\section{The Mott series for a point Coulomb field and its acceleration}

\subsection{Premises and conventions}

An electron of mass $m$ and total energy $E>m$ obeys the one-particle Dirac equation in the field of a point charge $Ze$. The charge is fixed, spinless and unscreened, and the electron is not coupled to the radiation field. In units $\hbar=c=1$ the upper and lower two-component spinors satisfy
\begin{equation}\label{eq:dirac}
(E\mp m-V)\,\psi_\pm=-i\boldsymbol\sigma\cdot\nabla\,\psi_\mp ,
\qquad V=-\frac{\zeta}{r},\qquad \zeta=Z\alpha ,
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices and $\alpha$ the fine-structure constant. We assume $0<\zeta<1$ and admit those solutions for which $|V|\,\psi^\dagger\psi$ is integrable at the origin. The momentum, the velocity and two Coulomb parameters are defined by
\begin{equation}\label{eq:param}
p=\sqrt{E^2-m^2},\qquad \beta=\frac pE,\qquad
\eta=\frac{\zeta E}{p}=\frac{\zeta}{\beta},\qquad
\eta'=\frac{\zeta m}{p}.
\end{equation}
Both parameters are positive for this attractive field, and they obey $\eta^2-\eta'^2=\zeta^2$ and $\eta'^2=(1-\beta^2)\eta^2$. The beam travels along $+z$. The scattering angle is restricted to $0<\theta<\pi$, and we write $x=\cos\theta$.

The scattering amplitude is defined by taking $r\to\infty$ in each partial wave and reading the resulting Legendre series as a distribution on the unit sphere: each term is integrated against a smooth weight, and the integrals are then summed. The polynomial $P_l(x)$ is an eigenfunction of the squared orbital angular momentum $\mathbf L^2$ with eigenvalue $l(l+1)$. Since $\mathbf L^2$ can be transferred to the weight any number of times, the integrals fall faster than any power of $l$. A series whose coefficients are bounded by a power of $l$ therefore has a meaning, and it may be regrouped, differentiated and multiplied by smooth functions term by term.

\subsection{The radial solution}

The spin-angular functions $\Omega_{\kappa\mu}$ are chosen so that
\begin{equation}\label{eq:omega}
(\boldsymbol\sigma\cdot\mathbf L+1)\,\Omega_{\kappa\mu}=-\kappa\,\Omega_{\kappa\mu},
\qquad
\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}.
\end{equation}
Here $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$, with $l$ the orbital quantum number of the upper spinor and $\mu$ the projection of $j$. We put $k=|\kappa|=1,2,\dots$ Insert $\psi_+=U\,\Omega_{\kappa\mu}/r$ and $\psi_-=iW\,\Omega_{-\kappa\mu}/r$ into \eqref{eq:dirac}. The identity $\boldsymbol\sigma\cdot\nabla=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ and the relations \eqref{eq:omega} remove the angles and leave
\begin{equation}\label{eq:radial}
\begin{aligned}
\frac{dU}{dr}&=-\frac{\kappa}{r}\,U+\Bigl(E+m+\frac{\zeta}{r}\Bigr)W,\\
\frac{dW}{dr}&=\frac{\kappa}{r}\,W-\Bigl(E-m+\frac{\zeta}{r}\Bigr)U .
\end{aligned}
\end{equation}
The part of this system that survives at large $r$ is made diagonal by the substitution
\begin{equation}\label{eq:uv}
U=\sqrt{E+m}\,(u+v),\qquad W=i\sqrt{E-m}\,(u-v).
\end{equation}
Because $\zeta\sqrt{(E\mp m)/(E\pm m)}=\eta\mp\eta'$, the sum and the difference of the two transformed equations are
\begin{equation}\label{eq:system}
\begin{aligned}
r\frac{du}{dr}-i(pr+\eta)\,u&=-(\kappa-i\eta')\,v,\\
r\frac{dv}{dr}+i(pr+\eta)\,v&=-(\kappa+i\eta')\,u .
\end{aligned}
\end{equation}
Near the origin let $u$ and $v$ be proportional to $r^\rho$. Their two coefficients obey homogeneous linear equations whose determinant vanishes when
\begin{equation}\label{eq:index}
\rho^2+\eta^2=\kappa^2+\eta'^2 .
\end{equation}
The roots are $\pm\rho_k$, with
\begin{equation}
\rho_k=\sqrt{k^2-\zeta^2},
\end{equation}
which is real and positive for all $k$ because $\zeta<1$. The potential energy near the origin involves $\int r^{2\rho-1}\,dr$, so the integrability premise selects $\rho=+\rho_k$.

Let $M(b,d;\xi)$ be Kummer's confluent hypergeometric function. Comparison of coefficients in its power series gives the two relations
\begin{equation}\label{eq:contig}
\begin{aligned}
(\xi\partial_\xi+b)\,M(b,d;\xi)&=b\,M(b+1,d;\xi),\\
(\xi\partial_\xi+d-b-1-\xi)\,M(b+1,d;\xi)&=(d-b-1)\,M(b,d;\xi).
\end{aligned}
\end{equation}
With $b=\rho-i\eta$, $d=2\rho+1$ and $\xi=-2ipr$, the admitted solution is
\begin{equation}\label{eq:solution}
\begin{aligned}
u&=-(\kappa-i\eta')\,(2pr)^\rho e^{ipr}M(b,d;\xi),\\
v&=(\rho-i\eta)\,(2pr)^\rho e^{ipr}M(b+1,d;\xi).
\end{aligned}
\end{equation}
To verify this, move the factor $(2pr)^\rho e^{ipr}$ through the operators on the left of \eqref{eq:system}. They become the two operators in \eqref{eq:contig}, since $d-b-1=\rho+i\eta$. The first equation is then satisfied at once, and the second reduces to \eqref{eq:index}.

\subsection{Phase shifts}

For large $|\xi|$ Kummer's function has the asymptotic form
\begin{equation}
M(b,d;\xi)\simeq\frac{\Gamma(d)}{\Gamma(d-b)}\,(-\xi)^{-b}
+\frac{\Gamma(d)}{\Gamma(b)}\,e^{\xi}\,\xi^{\,b-d},
\end{equation}
where each term has relative corrections of order $1/\xi$, and the branches are $\xi=2pr\,e^{-i\pi/2}$ and $-\xi=2pr\,e^{i\pi/2}$. In $u$ the first term has constant modulus after multiplication by $(2pr)^\rho$, while the second falls as $1/r$. In $v$, where $b+1$ replaces $b$, the roles are exchanged. Hence
\begin{equation}\label{eq:asym}
u\simeq-N\,\frac{(\kappa-i\eta')\,e^{-i\pi\rho/2}}{\Gamma(\rho+1+i\eta)}\,e^{i\Phi},
\qquad
v\simeq N\,\frac{e^{i\pi\rho/2}}{\Gamma(\rho-i\eta)}\,e^{-i\Phi},
\end{equation}
with $N=\Gamma(2\rho+1)\,e^{-\pi\eta/2}$ and $\Phi=pr+\eta\ln 2pr$. Thus $u$ is the outgoing and $v$ the incoming wave, and the logarithmic phase is the same for all $\kappa$.

Define the phase shift $\delta_\kappa$ and the element $S_\kappa=e^{2i\delta_\kappa}$ by
\begin{equation}\label{eq:Sdef}
U\propto\sin\Bigl(\Phi-\frac{l\pi}{2}+\delta_\kappa\Bigr)
\propto S_\kappa e^{i\Phi}-(-1)^l e^{-i\Phi}.
\end{equation}
Since $U\propto u+v$, the ratio of the two amplitudes in \eqref{eq:asym} gives
\begin{equation}\label{eq:Ck}
S_\kappa=(-1)^{l+1}(\kappa-i\eta')\,C_k,
\qquad
C_k=-e^{-i\pi\rho_k}\,\frac{\Gamma(\rho_k-i\eta)}{\Gamma(\rho_k+1+i\eta)}.
\end{equation}
For $\kappa=-k$ the orbital number is $l=k-1$, and for $\kappa=k$ it is $l=k$. Absorbing the alternating sign in a new coefficient, we obtain
\begin{equation}\label{eq:Ak}
S_{\mp k}=(k\pm i\eta')\,A_k,
\qquad
A_k=(-1)^{k+1}C_k=e^{i\pi(k-\rho_k)}\,\frac{\Gamma(\rho_k-i\eta)}{\Gamma(\rho_k+1+i\eta)}.
\end{equation}
The modulus of $A_k$ is $(\rho_k^2+\eta^2)^{-1/2}$, so that $|S_\kappa|=1$ by \eqref{eq:index}: each partial wave conserves flux. For $\zeta\to0$ at fixed energy, $A_k\to1/k$ and $S_\kappa\to1$.

\subsection{Amplitudes and cross section}

Within the subspace of given $l$, the projectors on $j=l\pm\tfrac12$ follow from \eqref{eq:omega}:
\begin{equation}
\Lambda_+=\frac{l+1+\boldsymbol\sigma\cdot\mathbf L}{2l+1},
\qquad
\Lambda_-=\frac{l-\boldsymbol\sigma\cdot\mathbf L}{2l+1}.
\end{equation}
The scattering state is fixed by requiring its incoming part to be that of the plane wave $e^{ipz}\chi$, with $pr$ replaced by $\Phi$; here $\chi$ is a normalized two-spinor. The Rayleigh expansion of the plane wave and \eqref{eq:Sdef} then give
\begin{equation}
\psi_+\simeq\frac{1}{2ipr}\sum_{l=0}^\infty(2l+1)
\Bigl[e^{i\Phi}\bigl(S_{-l-1}\Lambda_++S_l\Lambda_-\bigr)-(-1)^l e^{-i\Phi}\Bigr]P_l(x)\,\chi .
\end{equation}
No element $S_0$ is needed, because $\Lambda_-$ annihilates $P_0\chi$. By completeness, $\sum(2l+1)(-1)^lP_l$ is a delta function at $\theta=\pi$, and the unscattered outgoing wave $\sum(2l+1)P_l$ is a delta function at $\theta=0$. Neither contributes for $0<\theta<\pi$, where $\psi_+\simeq\mathcal M\chi\,e^{i\Phi}/r$ with a $2\times2$ amplitude matrix $\mathcal M$.

Let $\mathbf e=\hat{\mathbf z}\times\hat{\mathbf r}/\sin\theta$ be the unit normal to the scattering plane. From $\mathbf L=-i\mathbf r\times\nabla$ we have $\mathbf L P_l=i\,\mathbf e\sin\theta\,P_l'$, where the prime on $P_l$ means $d/dx$. Therefore $\mathcal M=f+ig\,\boldsymbol\sigma\cdot\mathbf e$, with
\begin{equation}\label{eq:fg}
\begin{aligned}
f&=\frac{1}{2ip}\sum_{l=0}^\infty\bigl[(l+1)S_{-l-1}+l\,S_l\bigr]P_l,\\
g&=\frac{\sin\theta}{2ip}\sum_{l=1}^\infty\bigl[S_{-l-1}-S_l\bigr]P_l' .
\end{aligned}
\end{equation}
For an outgoing wave, \eqref{eq:omega} and \eqref{eq:uv} give $\psi_-=p\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\psi_+/(E+m)$. Its radial current is then $2p\,\psi_+^\dagger\psi_+/(E+m)$. The same factor $2p/(E+m)$ occurs in the current of the incident plane wave, so the cross section is $\chi^\dagger\mathcal M^\dagger\mathcal M\chi$. Averaging over the initial spin gives
\begin{equation}\label{eq:sigmafg}
\frac{d\sigma}{d\Omega}=\tfrac12\operatorname{tr}\mathcal M\mathcal M^\dagger=|f|^2+|g|^2 .
\end{equation}

Now insert \eqref{eq:Ak} into \eqref{eq:fg} and collect the two terms that share the same $A_k$:
\begin{equation}\label{eq:regroup}
\begin{aligned}
2ipf&=\sum_{k=1}^\infty A_k\bigl[k^2(P_k+P_{k-1})-i\eta' k\,(P_k-P_{k-1})\bigr],\\
2ipg&=\sin\theta\sum_{k=1}^\infty A_k\bigl[-k\,(P_k'-P_{k-1}')+i\eta'(P_k'+P_{k-1}')\bigr].
\end{aligned}
\end{equation}
The sum and the difference of the Legendre recurrences $xP_k'-P_{k-1}'=kP_k$ and $P_k'-xP_{k-1}'=kP_{k-1}$ are
\begin{equation}
\begin{aligned}
(1+x)(P_k'-P_{k-1}')&=k\,(P_k+P_{k-1}),\\
(1-x)(P_k'+P_{k-1}')&=-k\,(P_k-P_{k-1}).
\end{aligned}
\end{equation}
They remove the derivatives from \eqref{eq:regroup}, so that both amplitudes depend on the same two sums,
\begin{equation}
F=\frac{1}{2i}\sum_{k=1}^\infty kA_k(P_k-P_{k-1}),
\qquad
G=\frac{1}{2i}\sum_{k=1}^\infty k^2A_k(P_k+P_{k-1}).
\end{equation}
Ordered by Legendre polynomials, these are the Mott series $F=\sum_{l\ge0} F_lP_l$ and $G=\sum_{l\ge0} G_lP_l$, with
\begin{equation}\label{eq:mott}
\begin{aligned}
F_l&=\frac{lA_l-(l+1)A_{l+1}}{2i}
=\frac i2(-1)^l\bigl[lC_l+(l+1)C_{l+1}\bigr],\\
G_l&=\frac{l^2A_l+(l+1)^2A_{l+1}}{2i}
=\frac i2(-1)^l\bigl[l^2C_l-(l+1)^2C_{l+1}\bigr].
\end{aligned}
\end{equation}
The first term of each coefficient is absent for $l=0$. Using $\sin\theta/(1+x)=\tan(\theta/2)$ and $\sin\theta/(1-x)=\cot(\theta/2)$, we find
\begin{equation}\label{eq:fgFG}
pf=G-i\eta'F,\qquad
pg=-G\tan\frac\theta2-i\eta'F\cot\frac\theta2 .
\end{equation}
The interference terms of $F$ and $G$ in $|pf|^2$ and $|pg|^2$ are equal and opposite, because the tangent and the cotangent multiply to one. Equation \eqref{eq:sigmafg} becomes
\begin{equation}\label{eq:cross}
p^2\,\frac{d\sigma}{d\Omega}
=\eta'^2\,|F|^2\csc^2\frac\theta2+|G|^2\sec^2\frac\theta2 .
\end{equation}

The same two functions fix the polarization acquired by an unpolarized beam. The final spin density matrix is proportional to $\mathcal M\mathcal M^\dagger=|f|^2+|g|^2-2\operatorname{Im}(f^*g)\,\boldsymbol\sigma\cdot\mathbf e$. By \eqref{eq:fgFG}, $p^2\operatorname{Im}(f^*g)=-2\eta'\operatorname{Re}(FG^*)/\sin\theta$. The polarization therefore lies along $\mathbf e$, and its value, the Sherman function, is
\begin{equation}\label{eq:sherman}
\Pi=\frac{4\eta'\operatorname{Re}(FG^*)}{p^2\sin\theta\;d\sigma/d\Omega}.
\end{equation}

\subsection{A comparison series in closed form}

Replace $\rho_k$ by $k$ in \eqref{eq:Ak} while keeping $\eta$ and $\eta'$, and mark the resulting quantities with a bar. With $\Gamma(z+1)=z\Gamma(z)$ the coefficients \eqref{eq:mott} become
\begin{equation}\label{eq:barcoef}
\bar F_l=\frac\eta2\,(2l+1)\,\frac{\Gamma(l-i\eta)}{\Gamma(l+2+i\eta)},
\qquad
\bar G_l=\frac{l(l+1)-i\eta}{i\eta}\,\bar F_l .
\end{equation}
Put $y=\sin^2(\theta/2)=(1-x)/2$. Rodrigues' formula, $l$ integrations by parts and Euler's beta integral give, for $\operatorname{Re}w>-1$,
\begin{equation}
\int_0^1y^w\,P_l(1-2y)\,dy=\frac{\Gamma(1+w)\,\Gamma(l-w)}{\Gamma(-w)\,\Gamma(l+2+w)} .
\end{equation}
Multiplied by $2l+1$, this is the Legendre coefficient of $y^w$. For $w=i\eta$ it is proportional to $\bar F_l$, which identifies $\bar F$. The second relation in \eqref{eq:barcoef} states that $\bar G=(\mathbf L^2-i\eta)\bar F/(i\eta)$, where $\mathbf L^2=-\partial_y\,y(1-y)\,\partial_y$. Since $(\mathbf L^2-w)\,y^w=-w^2(1-y)\,y^{w-1}$, the two sums are
\begin{equation}\label{eq:closed}
\bar F=\frac i2\,\frac{\Gamma(1-i\eta)}{\Gamma(1+i\eta)}\,y^{i\eta},
\qquad
\bar G=-i\eta\cot^2\frac\theta2\;\bar F .
\end{equation}
As $|\bar F|=\tfrac12$, substitution in \eqref{eq:cross} yields
\begin{equation}\label{eq:ruth}
\frac{d\bar\sigma}{d\Omega}=\Bigl(1-\beta^2\sin^2\frac\theta2\Bigr)\frac{d\sigma_{\mathrm R}}{d\Omega},
\qquad
\frac{d\sigma_{\mathrm R}}{d\Omega}=\frac{\eta^2}{4p^2\sin^4(\theta/2)},
\end{equation}
where the second expression defines the Rutherford cross section. Any departure of the ratio $\mathcal R=d\sigma/d\sigma_{\mathrm R}$ from $1-\beta^2\sin^2(\theta/2)$ is thus caused by the difference between $\rho_k$ and $k$.

\subsection{Large orders and the reduced series}

The index has an expansion in inverse powers of $k$ that begins $\rho_k=k-\zeta^2/(2k)+O(k^{-3})$. By Stirling's series, the ratio of gamma functions in \eqref{eq:Ak} equals $\rho_k^{-1-2i\eta}[1+O(\rho_k^{-2})]$ and has an asymptotic expansion to all orders. Hence
\begin{equation}
A_k=k^{-1-2i\eta}\Bigl[1+\frac{i\pi\zeta^2}{2k}+O(k^{-2})\Bigr],
\end{equation}
and the bracket continues in integer powers of $1/k$. Introduce $\lambda=l+\tfrac12$. In \eqref{eq:mott}, $F_l$ is a difference of the values of $kA_k$ at $k=\lambda\mp\tfrac12$, and $G_l$ is a sum of the values of $k^2A_k$ at these points. Expanding about $\lambda$ gives
\begin{equation}\label{eq:large}
F_l=\eta\,\lambda^{-1-2i\eta}\bigl[1+O(\lambda^{-1})\bigr],
\qquad
G_l=-i\,\lambda^{1-2i\eta}\bigl[1+O(\lambda^{-1})\bigr].
\end{equation}
At a fixed angle in $0<\theta<\pi$, Laplace's formula reads
\begin{equation}
P_l(\cos\theta)=\sqrt{\frac{2}{\pi\lambda\sin\theta}}\,\cos\Bigl(\lambda\theta-\frac\pi4\Bigr)+O(\lambda^{-3/2}).
\end{equation}
The terms of $F$ are therefore of order $\lambda^{-3/2}$, and that series converges absolutely. The terms of $G$ oscillate with an amplitude that grows as $\lambda^{1/2}$. Its partial sums have no limit, although the series defines a distribution.

To obtain the values of this distribution, multiply it by $1-x$, which is smooth on the sphere and nonzero for $\theta>0$. The recurrence $(2l+1)\,xP_l=(l+1)P_{l+1}+lP_{l-1}$ and a shift of the summation index give, for any coefficients $a_l$ bounded by a power of $l$,
\begin{equation}\label{eq:T}
\begin{gathered}
(1-x)\sum_{l=0}^\infty a_lP_l=\sum_{l=0}^\infty(Ta)_lP_l,\\
(Ta)_l=a_l-\frac{l+1}{2l+3}\,a_{l+1}-\frac{l}{2l-1}\,a_{l-1},
\end{gathered}
\end{equation}
with the last term absent for $l=0$. To find the effect of $T$ at large order, take $a_l=\lambda^s$ with complex $s$ and set $t=1/\lambda$. Then
\begin{equation}\label{eq:power}
\begin{aligned}
(Ta)_l&=\lambda^s\Bigl[1-\tfrac12\bigl(1+\tfrac t2\bigr)(1+t)^{s-1}
-\tfrac12\bigl(1-\tfrac t2\bigr)(1-t)^{s-1}\Bigr]\\
&=-\tfrac12(s-1)^2\,\lambda^{s-2}\bigl[1+O(\lambda^{-2})\bigr].
\end{aligned}
\end{equation}
The bracket in the first line is even in $t$ and vanishes at $t=0$, so two powers of $\lambda$ are lost. The weights in $T$ are bounded, so a remainder of a given order in $1/\lambda$ remains at most of that order. We may therefore apply \eqref{eq:power} term by term to the asymptotic expansions that begin with \eqref{eq:large}, and repeat the operation. After $n$ steps, starting from $s=-1-2i\eta$ and $s=1-2i\eta$ respectively,
\begin{equation}\label{eq:reducedlarge}
\begin{aligned}
(T^nF)_l&=\eta\,(-2)^n\prod_{q=1}^{n}(q+i\eta)^2\;\lambda^{-1-2n-2i\eta}\bigl[1+O(\lambda^{-1})\bigr],\\
(T^nG)_l&=-i\,(-2)^n\prod_{q=0}^{n-1}(q+i\eta)^2\;\lambda^{1-2n-2i\eta}\bigl[1+O(\lambda^{-1})\bigr].
\end{aligned}
\end{equation}
Bernstein's inequality $|P_l(\cos\theta)|<\sqrt{2/(\pi l\sin\theta)}$, valid for $l\ge1$, now shows that for $n\ge1$ both reduced series converge absolutely and uniformly on every closed interval inside $0<\theta<\pi$. A uniformly convergent series has the same sum pointwise as it has in the sense of distributions. Hence $F$ and $G$ are continuous functions in this range, given for every $n\ge1$ by
\begin{equation}\label{eq:reduced}
F=\frac{1}{(1-x)^n}\sum_{l=0}^\infty(T^nF)_l\,P_l(x),
\qquad
G=\frac{1}{(1-x)^n}\sum_{l=0}^\infty(T^nG)_l\,P_l(x).
\end{equation}
Equations \eqref{eq:Ck}, \eqref{eq:mott}, \eqref{eq:cross} and \eqref{eq:reduced} determine the cross section without an expansion in $Z\alpha$, for the fixed, unscreened point charge of \eqref{eq:dirac} with $0<Z\alpha<1$, $E>m$ and $0<\theta<\pi$.

Suppose that the sums \eqref{eq:reduced} are stopped at $l=L$. Each application of $T$ reaches one index higher, so the coefficients $C_1,\dots,C_{L+n+1}$ are required. Bounding the omitted terms by \eqref{eq:reducedlarge} and Bernstein's inequality, and comparing their sum with an integral, gives the truncation error for $L\to\infty$ at fixed $n\ge1$ and $\theta$:
\begin{equation}\label{eq:bound}
|\Delta G|\le\bigl[1+o(1)\bigr]\sqrt{\frac{2}{\pi\sin\theta}}\;
\frac{\prod_{q=0}^{n-1}(q^2+\eta^2)}{\sin^{2n}(\theta/2)}\;
\frac{L^{3/2-2n}}{2n-3/2}.
\end{equation}
The same argument gives $\Delta F=O(L^{-1/2-2n})$. Each reduction improves these bounds by two powers of $L$ and also changes their prefactors. Passing from $n$ to $n+1$ multiplies the modulus of the leading large-order term of $G$, including the factor $(1-x)^{-n}$, by $(n^2+\eta^2)/[\lambda^2\sin^2(\theta/2)]$. A further reduction thus lowers this term at those orders for which $\lambda\sin(\theta/2)>\sqrt{n^2+\eta^2}$.

\subsection{Numerical illustration}

Take electrons of kinetic energy 120 keV scattered through $\theta=120^\circ$ by a gold nucleus, $Z=79$. The nucleus is represented by the fixed, unscreened point charge of \eqref{eq:dirac}, and the numbers below belong to this model. The definitions \eqref{eq:param} give
\begin{equation}
\zeta=0.5765,\qquad \beta=0.5867,\qquad \eta=0.9826,\qquad \eta'=0.7958.
\end{equation}
With units restored, the length $1/p$ is $\hbar/p=0.5330$ pm, and the Rutherford cross section \eqref{eq:ruth} is 0.1219 pm$^2$/sr.

The table lists the ratio $\mathcal R$ obtained from \eqref{eq:cross} when both series are reduced $n$ times and stopped at $l=L$. The row $n=0$ uses the partial sums of \eqref{eq:mott} directly and contains the divergent series for $G$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $L=10$ & $L=20$ & $L=40$\\
\hline
0 & 2.03 & 28.21 & 12.88\\
1 & 1.753064 & 1.777268 & 1.771206\\
2 & 1.768185 & 1.768005 & 1.767846\\
3 & 1.767845 & 1.767844 & 1.767847\\
4 & 1.767846 & 1.767847 & 1.767847\\
\hline
\end{tabular}
\end{center}

At $L=40$ the results for $n=3$ and $n=4$ differ by less than one part in a million. Applied to the comparison series, the choice $n=4$, $L=40$ reproduces both closed forms \eqref{eq:closed} to better than one part in a million. For the Mott series it gives
\begin{equation}
\begin{aligned}
\operatorname{Re}F&=-0.62343, &\qquad \operatorname{Im}F&=0.30308,\\
\operatorname{Re}G&=0.22881, &\qquad \operatorname{Im}G&=0.18943.
\end{aligned}
\end{equation}
The two terms on the right of \eqref{eq:cross} are 0.4057 and 0.3530, so that
\begin{equation}
\frac{d\sigma}{d\Omega}=0.2156\ \mathrm{pm^2/sr}.
\end{equation}
This is 1.768 times the Rutherford value, whereas the replacement of $\rho_k$ by $k$ gives the factor $1-\beta^2\sin^2(\theta/2)=0.7419$. By \eqref{eq:sherman}, an initially unpolarized beam emerges at this angle with polarization $\Pi=-0.413$ along the normal $\mathbf e$.

The scattering angle is varied in the figure at fixed $Z=79$ and kinetic energy 120 keV, with the ratio $\mathcal R$ computed from the reduced series for $n=3$ and $L=10$. Toward backward angles the Mott result rises well above the Rutherford value, whereas the comparison series gives the falling factor $1-\beta^2\sin^2(\theta/2)$. The gap between the two curves is the effect of the difference between $\rho_k$ and $k$.

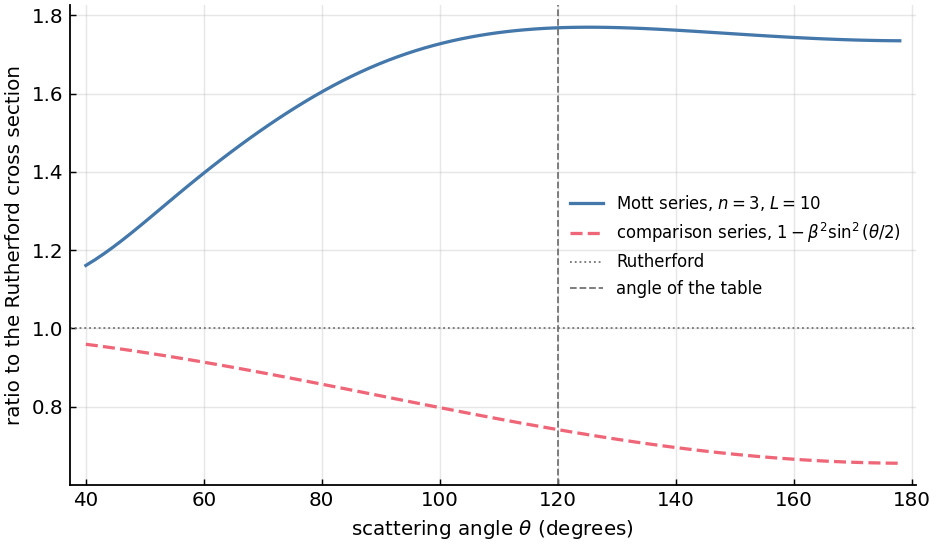

